Force on an O adatom on Al(111) with an ultrasoft pseudopotential

PROBLEM

Definitions. Each ion I at position R_I carries projectors β_i and augmentation functions Q_ij(r) = Q_ji(r)*, which move rigidly with it. It also carries the constant Hermitian matrices D⁰_ij and q_ij = ∫Q_ij d³r. Sums over i, j run over pairs on the same ion, and integrals run over one cell. Potentials are potential energies of an electron, n is a number density, and e > 0. For orbitals φ_m with occupations f_m,

P_m,ij = ⟨φ_m|β_i⟩⟨β_j|φ_m⟩,   ρ_ij = Σ_m f_m P_m,ij,

n(r) = Σ_m f_m |φ_m(r)|² + Σ_ij ρ_ij Q_ij(r).   (1)

The energy per cell is

E = Σ_m f_m ⟨φ_m|−ħ²∇²/2m_e|φ_m⟩ + Σ_ij D⁰_ij ρ_ij + ∫n V_loc d³r + E_H[n] + E_xc[n] + E_Ew,   (2)

where E_H is the Hartree energy, E_xc the exchange-correlation energy and E_Ew the Ewald energy of the ions. The orbitals obey

⟨φ_m|S|φ_m′⟩ = δ_mm′,   S = 1 + Σ_ij q_ij |β_i⟩⟨β_j|.   (3)

Take a fixed cell, a plane-wave basis independent of the ionic positions, and fixed occupations. Let E_xc depend on the ions through n alone (no partial core charge), and let the self-consistent orbitals vary differentiably with R_I.

Model. The adatom on Al(111) is represented by a laterally averaged model. All its parameters and functional forms are assumed, so the numerical results are those of the model.

The periodic cell has area A = 30 Å², length L = 6 Å along the surface normal z, and volume Ω = AL. The Al surface is an ionic sheet at z = 0, and the adatom is an ionic sheet at height h = 1 Å. Each sheet has charge +e per cell. The two electrons of one Al–O bond occupy a single orbital φ with f = 2, and E_xc is set to zero.

The basis consists of the two plane waves exp(±ikz) with k = π/L. With u = z − h and G = 2k, the orthonormal combinations

χ_c = √(2/Ω) cos ku,   χ_s = √(2/Ω) sin ku

span this same space for every h. The Al sheet has no projector. The adatom has one, equal to χ_c within the basis, and its bare coefficient is D⁰ = −3 eV. The augmentation function and the local potential are

Q = (q/Ω)(1 + 2g cos Gu),   q = 0.5,   g = 0.4,

V_loc = −v_Al cos Gz − v_O cos Gu,   v_Al = 3 eV,   v_O = 2 eV.

The zero of energy is fixed by giving V_loc and the Hartree potential V_H zero cell average. A positive force points along +z, away from the surface. Use ħ²/2m_e = 3.8100 eV Å² and e²/ε₀ = 180.95 eV Å.

(a) Derive the force F_I = −dE/dR_I in the general case, and identify the term due to the constraint (3).

(b) Find the self-consistent ground state of the model.

(c) Evaluate each contribution to the force on the adatom, and the total.

(d) Check the total against the force on the Al sheet, and against a central difference of the energy with step Δ = 0.01 Å.

(e) Add a constant C = 5 eV to V_loc. Find the force with and without the constraint term.

SOLUTION

(a) The force formula

Vary (2) with respect to ⟨φ_m|. The terms that depend on the density contribute through

V_eff = V_loc + V_H + V_xc,

with V_H = δE_H/δn and V_xc = δE_xc/δn. By (1), the orbital enters n both through |φ_m|² and through ρ_ij. Hence δE/δ⟨φ_m| = f_m H|φ_m⟩, where

H = −ħ²∇²/2m_e + V_eff + Σ_ij D_ij |β_i⟩⟨β_j|,

D_ij = D⁰_ij + ∫V_eff Q_ij d³r.   (4)

The self-consistent orbitals make E stationary under (3) and satisfy, within the basis,

H|φ_m⟩ = ε_m S|φ_m⟩.   (5)

Let ∂/∂R_I denote the derivative at fixed orbitals, and write φ̇_m = dφ_m/dR_I. The chain rule gives

dE/dR_I = ∂E/∂R_I + Σ_m f_m [⟨φ̇_m|H|φ_m⟩ + c.c.].

The basis does not move with the ion, so φ̇_m lies in it and (5) applies. The bracket becomes ε_m[⟨φ̇_m|S|φ_m⟩ + c.c.]. Differentiating the normalisation ⟨φ_m|S|φ_m⟩ = 1 gives

⟨φ̇_m|S|φ_m⟩ + c.c. = −⟨φ_m|∂S/∂R_I|φ_m⟩ = −Σ_ij q_ij ∂P_m,ij/∂R_I.

The response of the orbitals is thereby eliminated:

dE/dR_I = ∂E/∂R_I − Σ_m f_m ε_m Σ_ij q_ij ∂P_m,ij/∂R_I.   (6)

At fixed orbitals the kinetic energy is constant, while E_Ew, V_loc, ρ_ij and n change:

∂E/∂R_I = ∂E_Ew/∂R_I + ∫n (∂V_loc/∂R_I) d³r + Σ_ij D⁰_ij ∂ρ_ij/∂R_I + ∫V_eff (∂n/∂R_I) d³r.

From (1),

∂n/∂R_I = Σ_ij [ρ_ij ∂Q_ij/∂R_I + Q_ij ∂ρ_ij/∂R_I].

The second part of this derivative joins the D⁰_ij term and turns D⁰_ij into the screened coefficient D_ij of (4). Inserting the result in (6), with F_Ew = −∂E_Ew/∂R_I, gives

F_I = F_Ew − ∫n (∂V_loc/∂R_I) d³r − Σ_ij ρ_ij ∫V_eff (∂Q_ij/∂R_I) d³r − Σ_m f_m Σ_ij (D_ij − ε_m q_ij) ∂P_m,ij/∂R_I.   (7)

Here i and j belong to ion I, and

∂P_m,ij/∂R_I = ⟨φ_m|∂β_i/∂R_I⟩⟨β_j|φ_m⟩ + ⟨φ_m|β_i⟩⟨∂β_j/∂R_I|φ_m⟩.

Call the second term of (7) F_loc, the third F_aug, and the part of the last that contains D_ij F_D. The remainder is the constraint term,

F_S = +Σ_m f_m ε_m Σ_ij q_ij ∂P_m,ij/∂R_I.

It arises because S depends on R_I: when the projectors move, the orbitals must change in order to stay normalised.

(b) The self-consistent state

The constants of the model are

G = 2π/L = 1.0472 Å⁻¹,   γ = Gh = 1.0472 rad,

T = ħ²k²/2m_e = 1.0445 eV,   U = e²/(ε₀G²Ω) = 0.9167 eV.

Write φ = cχ_c + sχ_s with real c and s, and put t = s/c. Then ⟨β|φ⟩ = c and ρ = 2c². The constraint reads (1 + q)c² + s² = 1, so

c² = 1/(1 + q + t²).

Equation (1) becomes

n = (2 + X cos Gu + Y sin Gu)/Ω,

X = 2(c² − s²) + 4gqc²,   Y = 4cs.   (8)

This density integrates to two electrons. Poisson's equation, d²V_H/dz² = −(e²/ε₀)(n − 2/Ω), gives V_H = U(X cos Gu + Y sin Gu). Since Gz = Gu + γ, the effective potential is

V_eff = V_c cos Gu + V_s sin Gu,

V_c = UX − v_O − v_Al cos γ,   V_s = UY + v_Al sin γ.   (9)

The cell averages of cos²Gu and sin²Gu are 1/2, so (4) gives

D = D⁰ + gqV_c.

In the basis (χ_c, χ_s), S is diagonal with entries 1 + q and 1. The elements of H are

H_cc = T + V_c/2 + D,   H_ss = T − V_c/2,   H_cs = V_s/2.

Divided by c, the two rows of (5) are

(1 + q)ε = H_cc + H_cs t,   εt = H_cs + H_ss t.   (10)

Eliminating ε leaves one equation for t:

Λ(t) = (1 + q − t²)V_s/2 + t[qT − (1 + q/2)V_c − D] = 0,

in which V_c, V_s and D depend on t through (8) and (9). Since Λ(0) = 1.95 eV and Λ(−1) = −7.89 eV, a root lies between −1 and 0. Numerical solution gives

t = -0.2346,   c = 0.8019,   s = -0.1881,

ρ = 1.2861,   X = 1.7298,   Y = -0.6034,

V_c = -1.9142 eV,   V_s = 2.0449 eV,   D = -3.3828 eV.

The first row of (10) then yields

ε = -2.3569 eV.

The two eigenvalues add up to H_cc/(1 + q) + H_ss, so the other one is 2.1616 eV, and the occupied state is the lower.

For any other orbital φ′ normalised with S and having density n′, expansion of the quadratic Hartree term gives

E[φ′] − E[φ] = 2(⟨φ′|H|φ′⟩ − ε) + E_H[n′ − n].

Both terms are non-negative, the first because ε is the lowest eigenvalue. The solution is therefore the ground state.

(c) The force on the adatom

Ewald term. Each sheet has Fourier components of charge density of magnitude e/Ω at the wave vectors νG, with ν an integer. The ν = 0 component is cancelled by the electrons, and the self-energies of the sheets do not depend on h. The remaining interaction, for 0 < γ < 2π, is

E_Ew = 2U Σ_(ν≥1) cos(νγ)/ν² = U(π²/3 − πγ + γ²/2).

Differentiation with dγ/dh = G gives

F_Ew = UG(π − γ) = (e²/2ε₀A)(1 − 2h/L).

Projector derivative. The derivative in (7) acts on β while φ is held fixed as a function of z. Since ∂β/∂h = kχ_s, we have ⟨∂β/∂h|φ⟩ = ks, and

λ = ∂P/∂h = 2kcs = Gcs = −0.1580 Å⁻¹.

Local term. The derivative ∂V_loc/∂h = −v_O G sin Gu picks out the sine component of n:

F_loc = v_O GY/2 = 2v_O λ.

Augmentation term. The derivative ∂Q/∂h = (2gqG/Ω) sin Gu picks out the sine component of V_eff:

F_aug = −ρgqGV_s.

Projector and constraint terms. With f = 2,

F_D = −2Dλ,   F_S = 2εqλ.

Inserting the values from (b):

F_Ew = (3.016 eV/Å) × 0.6667 = 2.011 eV/Å

F_loc = 2 × (2 eV) × (−0.1580 Å⁻¹) = -0.632 eV/Å

F_aug = −1.286 × 0.4 × 0.5 × (1.047 Å⁻¹) × (2.045 eV) = -0.551 eV/Å

F_D = −2 × (−3.383 eV) × (−0.1580 Å⁻¹) = -1.069 eV/Å

F_S = 2 × (−2.357 eV) × 0.5 × (−0.1580 Å⁻¹) = 0.372 eV/Å

The total is

F_O = 0.131 eV/Å = 2.10 × 10⁻¹⁰ N.

It is positive, so at this height the model adatom is pushed away from the surface. Leaving out the constraint term would give F_O − F_S = -0.241 eV/Å, which points toward the surface.

(d) Two checks

Force on the Al sheet. Shifting both sheets and the orbital by the same distance leaves E unchanged, and the shifted orbital remains in the basis. The two forces must therefore add up to zero.

The Al sheet has no projector, so (7) reduces to its first two terms. Its Ewald force is −F_Ew. For a sheet at z_Al the local potential is −v_Al cos G(z − z_Al), whose derivative with respect to z_Al at z_Al = 0 is −v_Al G sin(Gu + γ). Hence

F_Al = −F_Ew + (v_Al G/2)(X sin γ + Y cos γ)

= −2.011 eV/Å + 1.879 eV/Å = -0.131 eV/Å.

Thus F_O + F_Al = 0. Without F_S the forces would add up to −F_S, a net force on an isolated periodic system.

Central difference. For the model, (2) reads

E = 2T(c² + s²) + 2D⁰c² − [v_O X + v_Al(X cos γ − Y sin γ)]/2 + U(X² + Y²)/4 + E_Ew.

Solving Λ(t) = 0 afresh at each displaced height gives

E(h + Δ) = -4.981500 eV,   E(h − Δ) = -4.978873 eV,

−[E(h + Δ) − E(h − Δ)]/(2Δ) = 0.131 eV/Å.

This agrees with F_O to better than one part in a thousand.

(e) Shift of the zero of energy

Adding C to V_loc adds C to V_eff and, by (4), adds Cq_ij to D_ij. Then H becomes H + CS. By (5) the orbitals and the density are unchanged, and each ε_m rises by C.

The terms F_Ew and F_loc contain no such constant. The term F_aug is unchanged because ∫(∂Q_ij/∂R_I) d³r = ∂q_ij/∂R_I = 0. In the last term of (7),

(D_ij + Cq_ij) − (ε_m + C)q_ij = D_ij − ε_m q_ij,

so the total force is independent of C, although F_D and F_S each depend on it. For C = 5 eV,

F_D = −2(D + Cq)λ = -0.279 eV/Å,

F_S = 2(ε + C)qλ = -0.418 eV/Å.

Their sum is -0.696 eV/Å, as in (c), and the force on the adatom remains F_O = 0.131 eV/Å.

Without the constraint term the result would change by −2Cqλ, from -0.241 eV/Å to 0.549 eV/Å. Both its size and its sign would then depend on the arbitrary zero of energy. The term ε_m q_ij in (7) removes this dependence.

Compared with the full force $F_O$, which is the same for every $C$, the force without the constraint term is too low for $C = 0$ and too high for $C$ = 5 eV at every height plotted. The curves follow from solving $\Lambda(t) = 0$ afresh at each $h$, with all other parameters fixed. They cross zero at three different heights, so leaving out $F_S$ would also make the predicted equilibrium height of the adatom depend on the zero of energy.

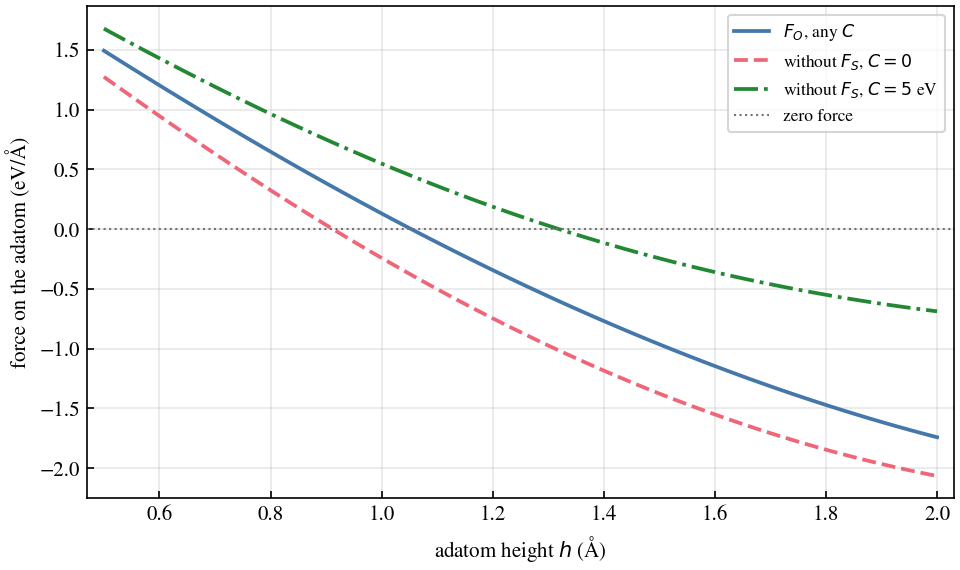

